# Three formulas for a saturating powder

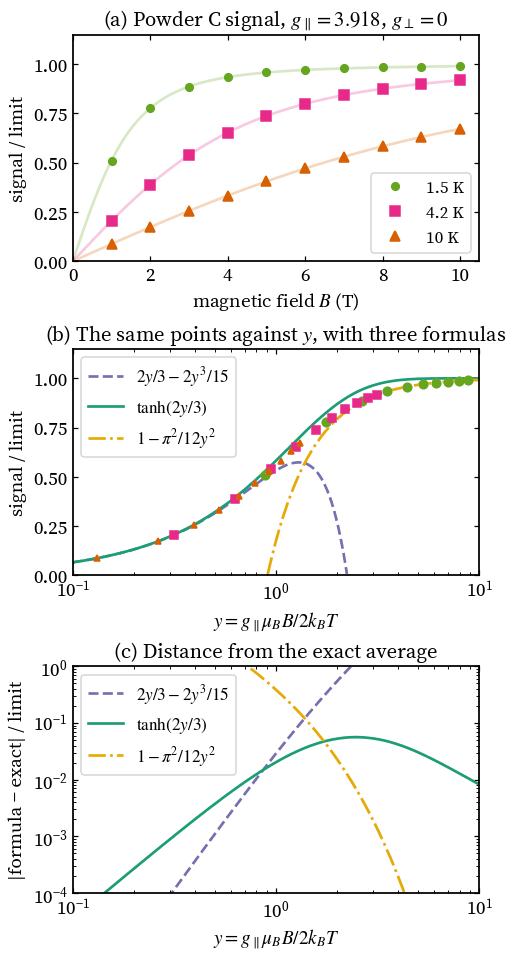

In a magnetic field, the two sublevels of a Kramers doublet are unequally populated. This produces a difference between left and right circular absorption, the C signal of magnetic circular dichroism. Consider a doublet that splits only along one molecular axis ($g_\parallel=3.918$, $g_\perp=0$), in a powder of randomly oriented molecules. A molecule whose axis makes an angle $\theta$ with the field has its splitting reduced by $c=|\cos\theta|$. The calculated signal, divided by its high-field limit, is

$$s(y)=2\int_0^1 c\,\tanh(cy)\,dc,\qquad y=\frac{g_\parallel\mu_BB}{2k_BT}.$$

Field and temperature enter only through $y$, so the three sets of points in panel (a) merge into one curve in panel (b). Three short formulas can replace the integral. In panel (c), the lowest line at a given $y$ marks the best of them.

**Weak field: the series.** Expanding the integrand gives $2y/3-2y^3/15$, and the first omitted term is of order $y^5$. The single tanh has the correct initial slope but the wrong cubic term, so its error grows as $y^3$. These powers are the slopes of the two nearly straight lines at the left of panel (c). The steeper dashed line starts lower, and its steepness is also why it loses its lead near $y=0.9$.

**Strong field: the power law.** Molecules with $c$ below about $1/y$ are still far from saturation. They occupy a fraction of about $1/y$ of all orientations, and each carries a weight of order $1/y$ in the integral. The missing signal therefore falls as $1/y^2$; the exact coefficient is $\pi^2/12$. What this formula omits is exponentially small, so the dash-dotted line in panel (c) bends ever more steeply downward. A single tanh saturates exponentially and has no such tail. At the far right, its error is almost entirely the missing $\pi^2/12y^2$.

**Between them: the single tanh.** The function $\tanh(2y/3)$ has the right slope at the origin and the right limit, and it never runs away. It is the best of the three only between its two crossings in panel (c), a range of about a factor of two in $y$. To see what it contributes there, compare two heights: the crossing of the dashed and dash-dotted lines, and the crossing of the solid and dash-dotted lines. The first is the worst error if you switch between the two expansions alone; the second is the worst error once the tanh is allowed to bridge them.

The boundaries in $y$ become laboratory settings through $B=0.760\,yT$, with $B$ in tesla and $T$ in kelvin. The right-hand crossing, near $y=1.7$, lies at about 1.9 T for 1.5 K and 5.4 T for 4.2 K. For 10 K it lies at about 13 T, beyond the last triangle in panel (a). The coldest curve is thus mostly power-law territory, while the warmest never reaches it.

The choice matters when a saturation curve is used to find $g_\parallel$. Take the green circle at 4 T in panel (a), at a height of about 0.93. The power law gives

$$y=\sqrt{\frac{\pi^2/12}{0.07}}=3.43,\qquad g_\parallel=\frac{2k_BTy}{\mu_BB}=\frac{2(1.5)(3.43)}{0.6717\times4}=3.8,$$

which agrees with the input value within the reading error. The single tanh gives $y=\tfrac32\,\mathrm{artanh}(0.93)=2.49$ and hence $g_\parallel=2.8$. In panel (b), the vertical gap between the solid curve and this point is only about 0.05. But the curve is nearly flat here, so a small vertical error becomes a large horizontal one, and $g_\parallel$ is read from the horizontal position.

The power law depends on molecules near the equator having almost no splitting. A real doublet usually has some $g_\perp$, which splits those molecules too and can change the approach to saturation. Before using the tail to determine $g_\parallel$, one therefore needs evidence that both $g_\perp$ and the signal from the equator are negligible.